# One fixed match for a plasma with two impedances: margin notes

A plasma source alternates between the impedances $Z_1$ and $Z_2$ and is fed through one lossless network that is not retuned between them. With

$$g=\left|\frac{Z_2-Z_1}{Z_2+Z_1^*}\right|, \tag{1}$$

the smallest value to which the larger of the two reflection magnitudes can be brought is

$$\rho=\frac{1-\sqrt{1-g^2}}{g}. \tag{2}$$

For two resistances it is reached by matching to $\sqrt{R_1R_2}$. The notes below take the phrases of this statement one at a time, prove it, and find the best match for complex loads as well.

### 1. Beside "alternates between two impedances": the premises

Voltages and currents are root-mean-square phasors with time factor $e^{j\omega t}$, where $j^2=-1$. A star denotes the complex conjugate. An inductor has positive reactance, and the mean power carried by a pair $V$, $I$ is $\mathrm{Re}(VI^*)$.

1. At the terminals of the source, the load in state $k=1,2$ is a linear impedance $Z_k=R_k+jX_k$ with $R_k>0$. For an inductive source this is the impedance of coil and plasma together.
2. Each state is held at a prescribed absorbed power $P_k>0$ by setting the forward power of the generator. The impedances belong to these operating points and do not depend on the network chosen.
3. Both states are driven at the same angular frequency $\omega$, and each is taken in its sinusoidal steady state. The worst case means the worse of these two steady states.
4. The network is the same in both states. Its input voltage and current are linear functions of its output voltage and current, and for every value of the output pair the mean power entering equals the mean power leaving.
5. Reflection is measured at the input of the network, on a line of real characteristic impedance $Z_0>0$.

These five premises are the range of validity of all that follows.

### 2. Beside "reflection": which ratio is meant

Let $V_0$ and $I_0$ be the voltage at the network input and the current flowing into it. Define the forward and backward wave amplitudes

$$a=\frac{V_0+Z_0I_0}{2\sqrt{Z_0}},\qquad b=\frac{V_0-Z_0I_0}{2\sqrt{Z_0}}.$$

When the squared moduli are subtracted, the terms in $|V_0|^2$ and $|I_0|^2$ cancel and the cross terms add:

$$|a|^2-|b|^2=\mathrm{Re}(V_0I_0^*).$$

The net input power is thus the forward power $|a|^2$ less the reflected power $|b|^2$. The reflection coefficient is

$$\Gamma=\frac{b}{a}=\frac{Z_{\rm in}-Z_0}{Z_{\rm in}+Z_0},\qquad Z_{\rm in}=\frac{V_0}{I_0}.$$

The quantity $\rho$ in (2) is a value of $|\Gamma|$, an amplitude ratio. The corresponding fraction of power reflected is $\rho^2$.

### 3. Beside "one fixed lossless match": the network reduces to one complex number

The claim covers networks with any number of elements, so we need a description that does not refer to their construction. Let $V$ be the output voltage and $I$ the current flowing out into the load. By premise 4 there are four complex constants such that

$$a=\alpha V+\beta I,\qquad b=\gamma V+\delta I.$$

Absence of loss means $|a|^2-|b|^2=\mathrm{Re}(VI^*)$. Written out, this is

$$(|\alpha|^2-|\gamma|^2)|V|^2+(|\beta|^2-|\delta|^2)|I|^2+2\,\mathrm{Re}\big[(\alpha\beta^*-\gamma\delta^*)VI^*\big]=\mathrm{Re}(VI^*).$$

It holds for every pair $V$, $I$. Take first $I=0$, then $V=0$, then $VI^*$ real, and finally $VI^*$ imaginary. The results are

$$|\alpha|=|\gamma|,\qquad |\beta|=|\delta|,\qquad \alpha\beta^*-\gamma\delta^*=\tfrac12 .$$

If one of $\alpha$ and $\gamma$ vanished, both would, and the third condition would fail. We may therefore divide by them and define

$$Z_m=R_m+jX_m=-\frac{\delta}{\gamma},\qquad Z'=\frac{\beta}{\alpha}.$$

The first two conditions give $|Z'|=|Z_m|$. The third, after conjugation, gives $Z'+Z_m=1/(2|\alpha|^2)$, a positive real number. Because the sum is real, the two imaginary parts are opposite. Because the moduli are equal, the real parts are then equal or opposite, and because the sum is positive they are equal and positive. Hence $Z'=Z_m^*$ and $R_m>0$.

Now connect a load $Z=R+jX$, so that $V=ZI$. The ratio $\gamma/\alpha$ has modulus one and can be written $e^{j\theta}$, which leaves

$$\Gamma(Z)=e^{j\theta}\,\frac{Z-Z_m}{Z+Z_m^*}. \tag{3}$$

The reflection vanishes at $Z=Z_m$, and this is the meaning of "matching to $Z_m$". Two lossless networks with the same $Z_m$ give the same $|\Gamma|$ for every load.

The conjugate in the denominator has a circuit meaning. With no forward wave, $a=0$, the output obeys $V=-Z_m^*I$. Since $I$ is counted outward, the impedance seen from the load looking back into the network is $Z_m^*$. Zero reflection is therefore the conjugate match between the load and the network output.

### 4. Beside "achievable": every such number can be built

A minimum over $Z_m$ is a minimum over networks provided that each $Z_m$ with $R_m>0$ belongs to some network. To construct one, put a reactance $-X_m$ in series with the load, which turns $Z_m$ into $R_m$. Precede it by a lossless quarter-wave line of characteristic impedance $Z_q=\sqrt{Z_0R_m}$. Such a line transforms $R_m$ into $Z_q^2/R_m=Z_0$, so the reflection is zero.

For an inductive load with $R_m<Z_0$ there is a construction with two capacitors: $C_{\rm ser}$ in series with the load and $C_{\rm par}$ across the input. With the load $Z_m$ connected, the series branch has impedance $R_m+jX_b$, where $X_b=X_m-1/(\omega C_{\rm ser})$. The input admittance is

$$\frac{1}{Z_{\rm in}}=j\omega C_{\rm par}+\frac{R_m-jX_b}{R_m^2+X_b^2}.$$

Its real part equals $1/Z_0$ when $R_m^2+X_b^2=R_mZ_0$. Its imaginary part can be cancelled by a capacitor if the positive root for $X_b$ is taken. Thus

$$X_b=\sqrt{R_m(Z_0-R_m)},\qquad C_{\rm par}=\frac{X_b}{\omega R_mZ_0},\qquad C_{\rm ser}=\frac{1}{\omega(X_m-X_b)}, \tag{4}$$

which requires $X_m>X_b$.

The design problem is now to choose one point $Z_m$ in the half-plane $R_m>0$ so that the larger of $|\Gamma_1|=|\Gamma(Z_1)|$ and $|\Gamma_2|=|\Gamma(Z_2)|$ is as small as possible.

### 5. Beside the definition of $g$: what it measures

Put $Z_m=Z_1$ and $Z=Z_2$ in (3). The modulus is (1), so $g$ is the reflection magnitude in state 2 when the network is tuned to state 1. The numbers $Z_2+Z_1^*$ and $Z_1+Z_2^*$ are conjugates and have the same modulus, so tuning to state 2 leaves the same $g$ in state 1.

Introduce the abbreviations

$$R_s=R_1+R_2,\qquad \Delta X=X_2-X_1,\qquad D=|Z_2+Z_1^*|=\sqrt{R_s^2+\Delta X^2}.$$

Then

$$g^2=\frac{(R_2-R_1)^2+\Delta X^2}{D^2},\qquad s\equiv\sqrt{1-g^2}=\frac{2\sqrt{R_1R_2}}{D}, \tag{5}$$

where the second relation uses $R_s^2-(R_2-R_1)^2=4R_1R_2$. Positive resistances give $0\le g<1$. Because of the conjugate in (1), the reactances enter through their difference. A coil reactance common to both states drops out of $g$, and $Z_0$ does not appear in it.

### 6. Beside "worst case": a quantity that is easier to minimise

The numerator and denominator of (3) have the same imaginary part, $X-X_m$. Therefore

$$|Z+Z_m^*|^2-|Z-Z_m|^2=(R+R_m)^2-(R-R_m)^2=4RR_m ,$$

and $1-|\Gamma|^2=4RR_m/|Z+Z_m^*|^2$. Call the reciprocal the mismatch factor:

$$M_k=\frac{1}{1-|\Gamma_k|^2}=\frac12+\frac{R_k^2+R_m^2+(X_k-X_m)^2}{4R_kR_m}. \tag{6}$$

The network absorbs nothing, so the load receives the fraction $1-|\Gamma_k|^2$ of the forward power. To deliver $P_k$, the generator must send forward $M_kP_k$, of which $(M_k-1)P_k$ is reflected.

$M_k$ increases strictly with $|\Gamma_k|$. The point $Z_m$ that minimises the larger mismatch factor therefore also minimises the larger reflection magnitude. Moreover, the larger of two numbers is at least as great as any weighted mean of them:

$$\max(M_1,M_2)\ge w_1M_1+w_2M_2,\qquad w_1,w_2>0,\quad w_1+w_2=1. \tag{7}$$

Equality holds when $M_1=M_2$. The plan is to minimise the mean, which gives a lower bound on the worst case, and then to show that for equal weights the minimising point has $M_1=M_2$. The weights are kept general because note 12 needs them.

### 7. Beside "smallest": two completed squares

From (6),

$$w_1M_1+w_2M_2=\frac12+\frac{1}{4R_m}\left[w_1R_1+w_2R_2+GR_m^2+\sum_{k=1}^{2}\frac{w_k}{R_k}(X_m-X_k)^2\right],$$

where $G=w_1/R_1+w_2/R_2$.

The first square is in the reactance. For positive $p$ and $q$, expansion of both sides confirms that

$$p(x-x_1)^2+q(x-x_2)^2=(p+q)\left(x-\frac{px_1+qx_2}{p+q}\right)^2+\frac{pq}{p+q}(x_2-x_1)^2 .$$

Apply this with $p=w_1/R_1$ and $q=w_2/R_2$, and define

$$X_w=\frac1G\left(\frac{w_1X_1}{R_1}+\frac{w_2X_2}{R_2}\right),\qquad H=w_1R_1+w_2R_2+\frac{w_1w_2\,\Delta X^2}{R_1R_2\,G}.$$

The square bracket becomes $H+GR_m^2+G(X_m-X_w)^2$.

The second square is in the resistance. With $R_w=\sqrt{H/G}$,

$$H+GR_m^2=G(R_m-R_w)^2+2R_m\sqrt{GH}.$$

The two squares together form the squared distance from $Z_m$ to the point $Z_w=R_w+jX_w$:

$$w_1M_1+w_2M_2=\frac12+\frac12\sqrt{GH}+\frac{G\,|Z_m-Z_w|^2}{4R_m}. \tag{8}$$

The last term is zero at $Z_m=Z_w$ and positive elsewhere in the half-plane. The mean therefore has a single global minimum, at $Z_w$.

It remains to evaluate $GH$. Multiplying out gives

$$GH=w_1^2+w_2^2+w_1w_2\,\frac{R_1^2+R_2^2+\Delta X^2}{R_1R_2}.$$

Replace $w_1^2+w_2^2$ by $1-2w_1w_2$ and use (5):

$$GH=1+w_1w_2\,\frac{(R_2-R_1)^2+\Delta X^2}{R_1R_2}=1+4w_1w_2\,\frac{g^2}{1-g^2}. \tag{9}$$

The product $w_1w_2$ is largest for equal weights, so these give the strongest bound. With $w_1=w_2=\tfrac12$ we have $GH=1/s^2$ and $G=R_s/(2R_1R_2)$. Equations (7) and (8) then show that every network obeys

$$\max(M_1,M_2)\ge M_o\equiv\frac12\left(1+\frac1s\right). \tag{10}$$

Write $Z_o=R_o+jX_o$ for the point $Z_w$ at equal weights. From $R_w=\sqrt{GH}/G$ and the definition of $X_w$,

$$R_o=\sqrt{R_1R_2}\,\frac{D}{R_s},\qquad X_o=\frac{R_2X_1+R_1X_2}{R_1+R_2}. \tag{11}$$

For any $Z_m\ne Z_o$ the last term of (8) is positive, and the inequality (10) is strict.

### 8. Beside "is reached": the bound is attained

So far $Z_o$ minimises the mean of the two mismatch factors. To see that it makes them equal, write $Z_2+Z_1^*=R_s+j\Delta X=De^{j\varphi}$. Equation (11) gives $X_1-X_o=-R_1\Delta X/R_s$ and $X_2-X_o=R_2\Delta X/R_s$, so

$$Z_1-jX_o=\frac{R_1D}{R_s}\,e^{-j\varphi},\qquad Z_2-jX_o=\frac{R_2D}{R_s}\,e^{j\varphi}.$$

With $Z_m=Z_o$, the numerator of (3) is $(Z_k-jX_o)-R_o$ and the denominator is $(Z_k-jX_o)+R_o$. Cancel the common factor $\sqrt{R_k}\,D/R_s$, and for state 1 multiply above and below by $e^{j\varphi}$:

$$\Gamma_1=e^{j\theta}\,\frac{\sqrt{R_1}-\sqrt{R_2}\,e^{j\varphi}}{\sqrt{R_1}+\sqrt{R_2}\,e^{j\varphi}},\qquad \Gamma_2=e^{j\theta}\,\frac{\sqrt{R_2}\,e^{j\varphi}-\sqrt{R_1}}{\sqrt{R_2}\,e^{j\varphi}+\sqrt{R_1}}=-\Gamma_1 . \tag{12}$$

The two reflection coefficients are equal in magnitude and opposite in sign. Hence $M_1=M_2$, and since their mean is $M_o$, each equals $M_o$. The bound (10) is attained, and $Z_o$ is the unique best value of $Z_m$.

Converting back to a reflection magnitude with (6),

$$\rho^2=1-\frac{1}{M_o}=1-\frac{2s}{1+s}=\frac{1-s}{1+s}. \tag{13}$$

Multiply above and below by $1-s$ or by $1+s$, use $1-s^2=g^2$, and take the positive root:

$$\rho=\frac{1-\sqrt{1-g^2}}{g}=\frac{g}{1+\sqrt{1-g^2}}. \tag{14}$$

This proves (2). The second form includes the case $g=0$, in which the two states coincide and $\rho=0$.

### 9. Beside the formula: how much the compromise gains

For $0<g<1$ the denominator $1+s$ in (14) lies between 1 and 2, so

$$\frac g2<\rho<g .$$

The best match improves on tuning to either state, but it does not halve the worst reflection magnitude. The ratio $\rho/g$ tends to $\tfrac12$ as $g\to0$ and to 1 as $g\to1$. Also, $\rho$ increases with $g$, since the numerator of the second form rises while its denominator falls.

Solving (13) for $s$ and using $g=\sqrt{1-s^2}$ gives the inverse relations

$$s=\frac{1-\rho^2}{1+\rho^2},\qquad g=\frac{2\rho}{1+\rho^2}. \tag{15}$$

From the second, $1\pm g=(1\pm\rho)^2/(1+\rho^2)$, and therefore

$$\frac{1+\rho}{1-\rho}=\sqrt{\frac{1+g}{1-g}} .$$

Define the standing-wave ratio as $(1+|\Gamma|)/(1-|\Gamma|)$. The best match then has, in both states, the square root of the ratio that tuning to one state leaves in the other.

Suppose the generator accepts reflection magnitudes up to a limit $\rho_L<1$. The existence of a fixed match that respects the limit is equivalent to $\rho\le\rho_L$. By (15) this is $s\ge(1-\rho_L^2)/(1+\rho_L^2)$, and by (5) it is

$$\Delta X^2\le 4R_1R_2\left(\frac{1+\rho_L^2}{1-\rho_L^2}\right)^2-(R_1+R_2)^2 . \tag{16}$$

If the right side is negative, the resistance step by itself already rules out such a match.

### 10. Beside "fixed": why more elements do not help

For an arbitrary network, put the two values of (3) over a common denominator:

$$\Gamma_2-\Gamma_1=\frac{2R_m\,e^{j\theta}\,(Z_2-Z_1)}{(Z_1+Z_m^*)(Z_2+Z_m^*)},\qquad 1-\Gamma_1^*\Gamma_2=\frac{2R_m\,(Z_2+Z_1^*)}{(Z_1^*+Z_m)(Z_2+Z_m^*)} .$$

The denominators have equal moduli, so

$$\left|\frac{\Gamma_2-\Gamma_1}{1-\Gamma_1^*\Gamma_2}\right|=g .$$

A lossless network moves the two points $\Gamma_1$ and $\Gamma_2$ within the unit disc while preserving this measure of their separation. The best network places them symmetrically about the origin. Indeed, inserting $\Gamma_2=-\Gamma_1$ with magnitude $\rho$ returns $g=2\rho/(1+\rho^2)$, in agreement with (15). A further lossless stage, transformer or length of cable becomes part of the network of premise 4 and leaves $g$, and hence $\rho$, unchanged.

### 11. Beside "two resistive loads": where the geometric mean applies

Let $X_1=X_2=X$, with two pure resistances as the case $X=0$. Then $\Delta X=0$ and $D=R_s$, and (11) becomes

$$Z_o=\sqrt{R_1R_2}+jX .$$

Equation (5) gives $g=|R_2-R_1|/R_s$ and $1-s=(\sqrt{R_2}-\sqrt{R_1})^2/R_s$. Factoring $R_2-R_1$ as a difference of squares in (14) gives

$$\rho=\frac{\left|\sqrt{R_2}-\sqrt{R_1}\right|}{\sqrt{R_2}+\sqrt{R_1}} . \tag{17}$$

The geometric mean can also be read off from the standing-wave ratios. With $X_m=X$ and $R_1\le R_m\le R_2$, equation (3) makes them $R_m/R_1$ and $R_2/R_m$. Their product is $R_2/R_1$ whatever $R_m$ is, so the larger is least when the two are equal, at $R_m^2=R_1R_2$.

A step in reactance changes the rule in three ways. By (11), $R_o$ exceeds the geometric mean by the factor $\sqrt{1+\Delta X^2/R_s^2}$. The reactance $X_o$ divides the interval from $X_1$ to $X_2$ in the ratio $R_1:R_2$, so it lies nearer to the state of lower resistance. Finally, by (5), $s$ falls as $|\Delta X|$ grows, so that both $g$ and $\rho$ rise.

### 12. Beside "worst case" again: where the duty cycle enters

Neither the powers nor the times spent in the two states appear in (2) or (11). They do enter the time-averaged reflected power. Let state $k$ occupy the fraction $\tau_k>0$ of the time, with $\tau_1+\tau_2=1$. The mean absorbed power is $\bar P=\tau_1P_1+\tau_2P_2$. Choose as weights the shares of absorbed energy, $w_k=\tau_kP_k/\bar P$. By note 6 the mean reflected power is

$$\bar P_r=\sum_{k=1}^{2}\tau_kP_k(M_k-1)=\bar P\,(w_1M_1+w_2M_2-1). \tag{18}$$

Equations (8) and (9) show that it is least at $Z_m=Z_w$, where

$$\bar P_r=\frac{\bar P}{2}\left[\sqrt{1+\frac{4w_1w_2\,g^2}{1-g^2}}-1\right]. \tag{19}$$

When the two states absorb equal energies, $Z_w=Z_o$ and one network serves both aims. For unequal shares and $g>0$, we have $4w_1w_2<1$, so (19) is smaller than the value $\bar P(M_o-1)$ obtained at $Z_o$. The two points are then different, and by the uniqueness shown in note 8, matching to $Z_w$ gives a worst-case reflection larger than $\rho$.

### 13. A numerical illustration: a two-level pulsed Cl₂ inductive source

Take a model of a Cl₂ inductive source driven at 13.56 MHz through a line with $Z_0$ = 50 Ω. Its terminal resistance is $R_1$ = 3 Ω at the low power level and $R_2$ = 8 Ω at the high level, and it spends the fraction $\tau_1$ = 0.5 of the time at the low level. Assume a reactance of 100 Ω in both states and absorbed powers $P_1$ = 200 W and $P_2$ = 800 W. Assume also that the generator accepts reflection magnitudes up to $\rho_L$ = 0.3. The results are those of this model.

**The bound.** Equation (5) gives $g$ = 0.455. Tuning to either state would reflect 20.7 % of the forward power in the other and would break the generator's limit. Equation (14) gives $\rho$ = 0.240, which is within the limit. It is reached by matching to the resistance $R_o$ = 4.90 Ω together with the common reactance. Each state then reflects 5.78 % of its forward power, and the worst standing-wave ratio falls from 2.67 to 1.63. The mismatch factor is $M_o$ = 1.061, so the generator must send forward 212 W and 849 W.

**The network.** Equation (4) gives $X_b$ = 14.9 Ω, $C_{\rm par}$ = 712 pF and $C_{\rm ser}$ = 138 pF. Direct analysis of this circuit gives an input impedance of (70.2 + $j$ 21.3) Ω in state 1 and (32.6 − $j$ 9.90) Ω in state 2. The reflection magnitudes on the line are 0.240 and 0.240, in agreement with (17).

**Other choices.** The mean absorbed power is 500 W, with energy shares $w_1$ = 0.20 and $w_2$ = 0.80. The table follows from (3) and (18), with $X_m$ equal to the common reactance in every row.

| Resistance matched | $R_m$ (Ω) | $\lvert\Gamma_1\rvert$ | $\lvert\Gamma_2\rvert$ | $\bar P_r$ (W) |
|---|---|---|---|---|
| State 1 | 3 | 0 | 0.455 | 104 |
| Geometric mean, $R_o$ | 4.90 | 0.240 | 0.240 | 30.7 |
| Arithmetic mean | 5.50 | 0.294 | 0.185 | 23.7 |
| Least mean reflected power, $R_w$ | 6.48 | 0.367 | 0.105 | 20.0 |
| State 2 | 8 | 0.455 | 0 | 26.0 |

The geometric mean has the smallest worst-case reflection. The match to $R_w$ reflects less power on average, but it breaks the generator's limit in state 1.

Equation (3) extends the table to any matched resistance, and the figure shows both reflection magnitudes against $R_m$ for $R_1$ = 3 Ω and $R_2$ = 8 Ω, with $X_m$ equal to the common reactance. Between $R_1$ and $R_2$ one rises as the other falls, so the larger is least where the curves cross, at $R_o$ = 4.90 Ω and $\rho$ = 0.240. Both stay within the generator's limit $\rho_L$ = 0.3 only for $R_m$ from 4.31 Ω to 5.57 Ω.

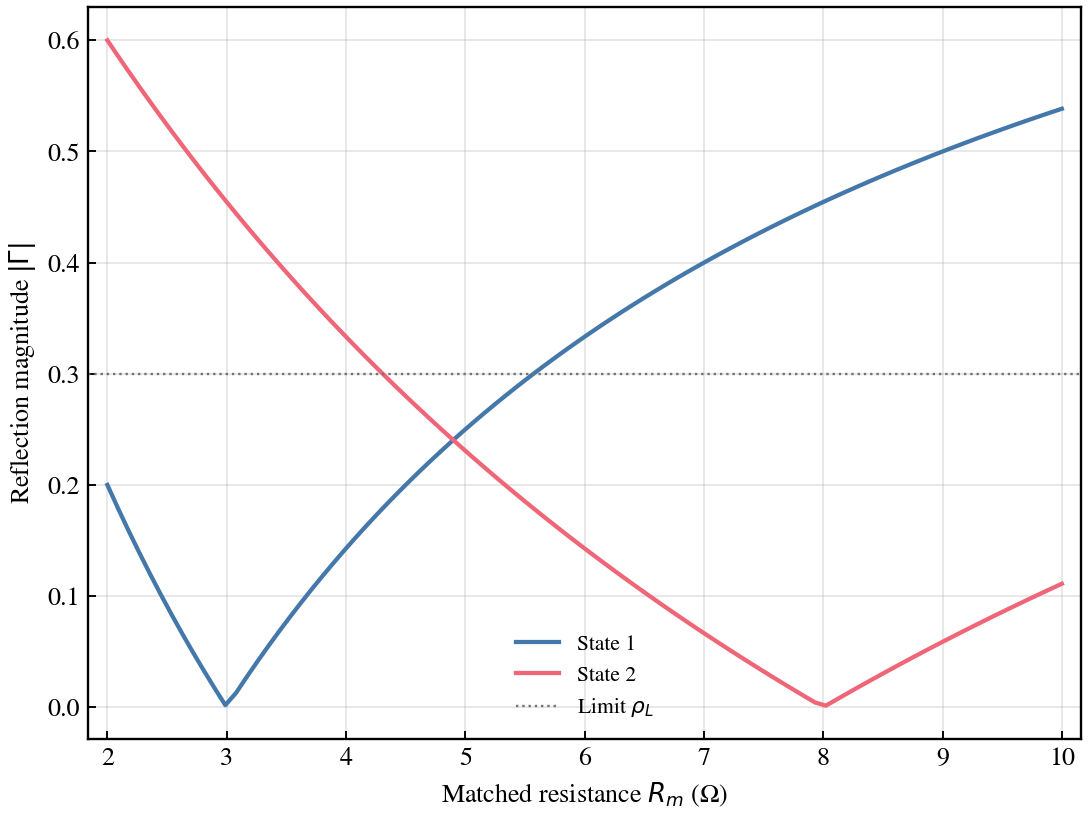

**A step in reactance.** By (16), the limit can be respected for reactance steps up to $|\Delta X|$ = 4.09 Ω. Now assume that the reactance in state 2 is lower than in state 1 by 6 Ω. The network designed above then gives a reflection magnitude of 0.475 in state 2. For this pair of loads $g$ = 0.623, and (11) moves the best match to $R_o$ = 5.58 Ω and $X_o$ = 98.4 Ω. There both states have the reflection magnitude $\rho$ = 0.350, or 12.2 % in power. This exceeds $\rho_L$, so with that step no fixed lossless network keeps both states within the generator's limit.